# The gap under a sliding wiper with a soft coating

**Lecturer:** A silicone wiper with a rounded edge slides over a flat wafer in isopropyl alcohol. Model the edge as a rigid cylinder of radius $R$ that does not rotate and carries a thin, compressible elastic coating. It slides at speed $V$ through a liquid of viscosity $\mu$. With $h$ the minimum gap and $c$ the coating's deflection per unit pressure, the load carried per unit length is

$$L=\frac{3\sqrt2\,\pi}{4}\,\frac{c\,\mu^2V^2R^{3/2}}{h^{7/2}},$$

provided that the deflection is much smaller than $h$.

**Student:** I would expect zero. The liquid is squeezed ahead of the edge and sucked behind it, and the two should cancel.

**Lecturer:** For a rigid edge they do cancel, as we shall find. The coating breaks the symmetry. We'll get the load twice, by different methods.

## Common ground

**Lecturer:** Work in the wiper's frame. The wafer, at $z=0$, moves at $+V$ along $x$, and the coating surface, at $z=H(x)$, is at rest. Pressure $p$ is measured from ambient. For a thin film without inertia, with no slip at either surface,

$$u=V\left(1-\frac zH\right)+\frac{p'}{2\mu}\,z(z-H),\qquad \int_0^H u\,dz=\frac{VH}{2}-\frac{H^3p'}{12\mu}.$$

In steady, incompressible flow this flux is the same at every $x$. Call it $VH_*/2$, where $H_*$ is a constant still to be found. Then

$$p'=6\mu V\,\frac{H-H_*}{H^3},\qquad p\to0\ \text{ as }\ x\to\pm\infty .$$

**Student:** And the shape of the gap?

**Lecturer:** Near its lowest point the cylinder is a parabola, and positive pressure pushes the coating back:

$$H=h+\frac{x^2}{2R}+c\,p .$$

**Student:** Why may the deflection at $x$ depend on the pressure at $x$ alone?

**Lecturer:** That is what "thin and compressible" supplies. Let the coating have thickness $t$, be bonded to the rigid core, and be much thinner than the length over which $p$ varies. Sideways strain is then suppressed, and the pressure equals the longitudinal modulus $M$ times the compressive strain. The deflection is $tp/M$, so $c=t/M$.

**Student:** In your formula for $H$, $h$ is the gap between undeformed surfaces. You called it the minimum gap.

**Lecturer:** A fair objection. Take $h$ as the undeformed gap for now. The first route will show that the two agree to first order in the deflection.

## First route: solve for the pressure order by order

**Lecturer:** Choose the scales

$$x=\ell X,\quad \ell=\sqrt{2Rh},\quad p=\frac{\mu V\ell}{h^2}P,\quad H=hG,\quad H_*=hK,\quad \varepsilon=\frac{c\,\mu V\ell}{h^3}.$$

With $g=1+X^2$ and a prime now meaning $d/dX$, the problem becomes

$$P'=6\,\frac{G-K}{G^3},\qquad G=g+\varepsilon P .$$

The number $\varepsilon$ measures deflection against gap. Expand $P=P_0+\varepsilon P_1+\dots$ and $K=K_0+\varepsilon K_1+\dots$.

**Student:** Start with the rigid case, then. I want to see the cancellation.

**Lecturer:** At order zero,

$$P_0'=\frac{6}{g^2}-\frac{6K_0}{g^3}.$$

We need $J_n=\int_{-\infty}^{\infty}g^{-n}dX$. Integrating the derivative of $X/g^n$ over the line gives

$$J_{n+1}=\frac{2n-1}{2n}J_n,\qquad J_1=\pi .$$

Hence $J_2=\pi/2$ and $J_3=3\pi/8$. The pressure vanishes at both ends, so $J_2=K_0J_3$ and $K_0=4/3$. Integration gives

$$P_0=-\frac{2X}{g^2}.$$

This is odd in $X$: positive on the inlet side, $X<0$, and equally negative on the outlet side. Its integral is zero, so the rigid edge carries no load.

**Student:** Then the coating is dented at the inlet and swollen at the outlet by the same amount. Doesn't that cancel as well?

**Lecturer:** The deflection is odd, but so is the pressure change per unit length that it causes. Integrating an odd gradient gives an even pressure, and that can carry load. At first order in $\varepsilon$,

$$P_1'=6\left[\frac{P_0-K_1}{g^3}-\frac{3P_0(g-K_0)}{g^4}\right]
=6\left[-\frac{2P_0}{g^3}+\frac{4P_0}{g^4}-\frac{K_1}{g^3}\right].$$

Insert $P_0$:

$$P_1'=\frac{24X}{g^5}-\frac{48X}{g^6}-\frac{6K_1}{g^3}.$$

**Student:** You have an unknown $K_1$ left.

**Lecturer:** The end conditions fix it. The first two terms are odd and integrate to zero over the line. The last integrates to $-6K_1J_3$, so $K_1=0$. Since $g'=2X$,

$$P_1=-\frac{3}{g^4}+\frac{24}{5g^5}.$$

The recurrence gives $J_4=5\pi/16$ and $J_5=35\pi/128$, so

$$\int_{-\infty}^{\infty}P_1\,dX=-\frac{15\pi}{16}+\frac{21\pi}{16}=\frac{3\pi}{8}.$$

**Student:** Positive, so it pushes the wiper away from the wafer. Put the units back.

**Lecturer:** The load is the pressure scale times $\ell$ times $\varepsilon$ times this integral:

$$L=\frac{\mu V\ell^2}{h^2}\cdot\frac{c\,\mu V\ell}{h^3}\cdot\frac{3\pi}{8}
=\frac{3\pi}{8}\,\frac{c\,\mu^2V^2(2Rh)^{3/2}}{h^5}
=\frac{3\sqrt2\,\pi}{4}\,\frac{c\,\mu^2V^2R^{3/2}}{h^{7/2}}.$$

**Student:** You still owe me the minimum gap.

**Lecturer:** Near $X=0$, to second order in small $X$ and $\varepsilon$,

$$G=1+X^2-2\varepsilon X+\varepsilon^2P_1(0),\qquad P_1(0)=\frac95 .$$

The minimum lies at $X=\varepsilon$, where $G=1+\frac45\varepsilon^2$. There is no term linear in $\varepsilon$, so $h$ is the minimum gap to first order.

The coating lifts the pressure around the lowest point of the gap, and the odd symmetry of the rigid profile is lost. The curves show the scaled pressure along the gap, $P_0$ for the rigid edge and $P_0+\varepsilon P_1$ for the coated one, with $\varepsilon=$ 0.1.

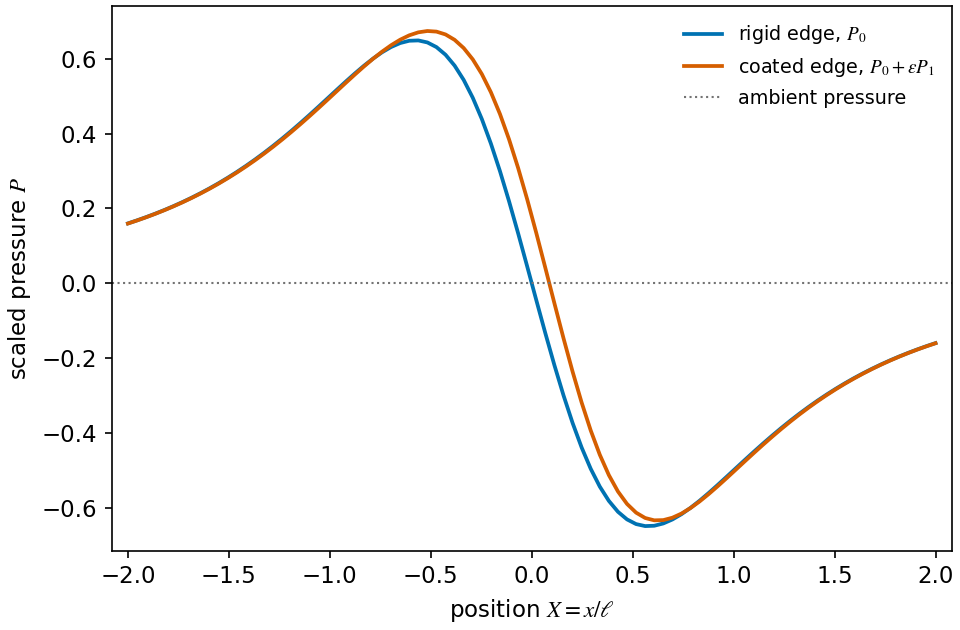

## Second route: a force identity

**Student:** That used the first-order pressure. Can I get the load without $P_1$?

**Lecturer:** Yes. Return to dimensional quantities, with a prime meaning $d/dx$, and do not expand anything yet. Integrate the load by parts:

$$L=\int_{-\infty}^{\infty}p\,dx=-\int_{-\infty}^{\infty}x\,p'\,dx .$$

**Student:** What about the end term $xp$?

**Lecturer:** Far away $H$ grows as $x^2$, so $p'$ falls as $x^{-4}$ and $p$ as $|x|^{-3}$. The product $xp$ vanishes. Now differentiate the gap:

$$H'=\frac xR+c\,p'\quad\Longrightarrow\quad x=R\,(H'-c\,p').$$

Substitute this for $x$:

$$L=-R\int_{-\infty}^{\infty}H'p'\,dx+cR\int_{-\infty}^{\infty}p'^2\,dx .$$

**Student:** You've traded one unknown integral for two.

**Lecturer:** The first one is zero. The flow equation makes $p'$ a function of $H$ alone, so $H'p'$ is a total derivative:

$$H'p'=\frac{d}{dx}\left[6\mu V\left(-\frac1H+\frac{H_*}{2H^2}\right)\right].$$

The bracket vanishes at both ends, where $H\to\infty$. What remains is

$$L=cR\int_{-\infty}^{\infty}p'^2\,dx .$$

**Student:** So the sign comes for free?

**Lecturer:** It does. The right side is positive for $c>0$ and any pressure that is not constant. The identity has not assumed a small deflection. It also contains the explicit factor $c$, so the rigid pressure gradient suffices for the leading load.

**Student:** But you would take that gradient from the first route.

**Lecturer:** We can find it afresh. Set $c=0$ in the gap and put $x=\ell\tan\theta$, so that $H=h/\cos^2\theta$ and $dx=\ell\,d\theta/\cos^2\theta$. Then

$$p_0'=\frac{6\mu V}{h^2}\left(\cos^4\theta-k\cos^6\theta\right),\qquad k=\frac{H_*}{h}.$$

Let $C_m=\int_{-\pi/2}^{\pi/2}\cos^m\theta\,d\theta$. Integration by parts gives $C_m=\frac{m-1}{m}C_{m-2}$ with $C_0=\pi$. Equal pressures at the two ends require $C_2=kC_4$, so $k=4/3$. The squared gradient integrates to

$$\int_{-\infty}^{\infty}p_0'^2\,dx=\frac{36\mu^2V^2\ell}{h^4}\left(C_6-\frac83C_8+\frac{16}{9}C_{10}\right).$$

With $C_6=5\pi/16$, $C_8=35\pi/128$ and $C_{10}=63\pi/256$, the bracket is

$$\frac{5\pi}{16}-\frac{35\pi}{48}+\frac{7\pi}{16}=\frac{\pi}{48}.$$

Therefore

$$L=cR\cdot\frac{36\mu^2V^2\sqrt{2Rh}}{h^4}\cdot\frac{\pi}{48}
=\frac{3\sqrt2\,\pi}{4}\,\frac{c\,\mu^2V^2R^{3/2}}{h^{7/2}} .$$

**Student:** The same coefficient, and I never needed the first-order pressure.

## The gap at a given load

**Student:** A wiper is pressed on with a set load. I want $h$, not $L$.

**Lecturer:** Solve for it:

$$h=\left(\frac{3\sqrt2\,\pi}{4}\,\frac{c\,\mu^2V^2R^{3/2}}{L}\right)^{2/7}\propto\left(\frac{V^2}{L}\right)^{2/7}.$$

Doubling the speed at fixed load multiplies the gap by 1.49. Doubling the load at fixed speed multiplies it by 0.820.

**Student:** Try numbers.

**Lecturer:** Take a model wiper with an assumed edge radius of 1 mm. Its coating has an assumed thickness of 5000 nm and an assumed longitudinal modulus of 5 MPa, so $c=$ 1 nm/kPa. For the liquid, assume a viscosity of 0.002 Pa s. At a speed of 1 m/s and a load of 0.2 N/m, the gap is 1240 nm.

**Student:** Is the deflection small there?

**Lecturer:** The rigid pressure peaks where $P_0'=0$ on the inlet side, at $X=-1/\sqrt3$, and there $P_0=3\sqrt3/8$. The peak deflection is therefore $(3\sqrt3/8)\,\varepsilon h$. Here that is 42.2 nm, or 0.0341 of the gap. The length $\ell$ is 4.97 × 10⁴ nm, and $t/\ell$ is 0.101.

**Student:** And the suction behind the edge? You let the liquid go below ambient.

**Lecturer:** At leading order the suction has the same size as the inlet peak, 42.2 kPa. With an ambient pressure of 100 kPa, the lowest absolute pressure is 57.8 kPa. It is positive, and the model takes the liquid to stay continuous at that pressure.

**Student:** If I go faster, do I lose the small-deflection condition?

**Lecturer:** At fixed load you move further into it. From its definition, $\varepsilon\propto Vh^{-5/2}$, and inserting the gap law gives

$$\varepsilon\propto V^{-3/7}L^{5/7}.$$

Slower sliding or a heavier load raises $\varepsilon$.

## What each route assumes

**Student:** If both routes start from the same flow equation, how independent are they?

**Lecturer:** They share the physical model and differ in how they extract the load from it. The shared premises are:

- The flow is steady, two-dimensional and incompressible, with constant viscosity, no inertia and no slip.
- The gap is thin and gently sloped, and the cylinder is a parabola over the length that carries the pressure.
- The core and wafer are rigid. The coating deflects locally and linearly, and its tangential displacement is ignored.
- The liquid fills the gap on both sides, and its pressure returns to ambient far away.

**Student:** And beyond those?

**Lecturer:** The first route assumes that $P$ and $K$ can be expanded in powers of $\varepsilon$ and that the expansion can be integrated term by term. It uses $\varepsilon\ll1$ from the start. In return it gives the first-order pressure and the correction to the minimum gap.

The second route needs a solution with an open gap, $H>0$ everywhere, to reach its identity. It relies on the parabola to replace $x$ by $R(H'-cp')$, and on constant viscosity to make $p'$ a function of $H$. Small deflection enters at the last step, where the integral of $p'^2$ is replaced by its rigid limit.

**Student:** So if I doubt the expansion, I can still trust the sign of the load?

**Lecturer:** Within the shared premises and for an open gap, yes: the identity gives $L>0$ without expanding. The coefficient $3\sqrt2\,\pi/4$ and the exponent $-7/2$ belong to the small-deflection limit in both routes.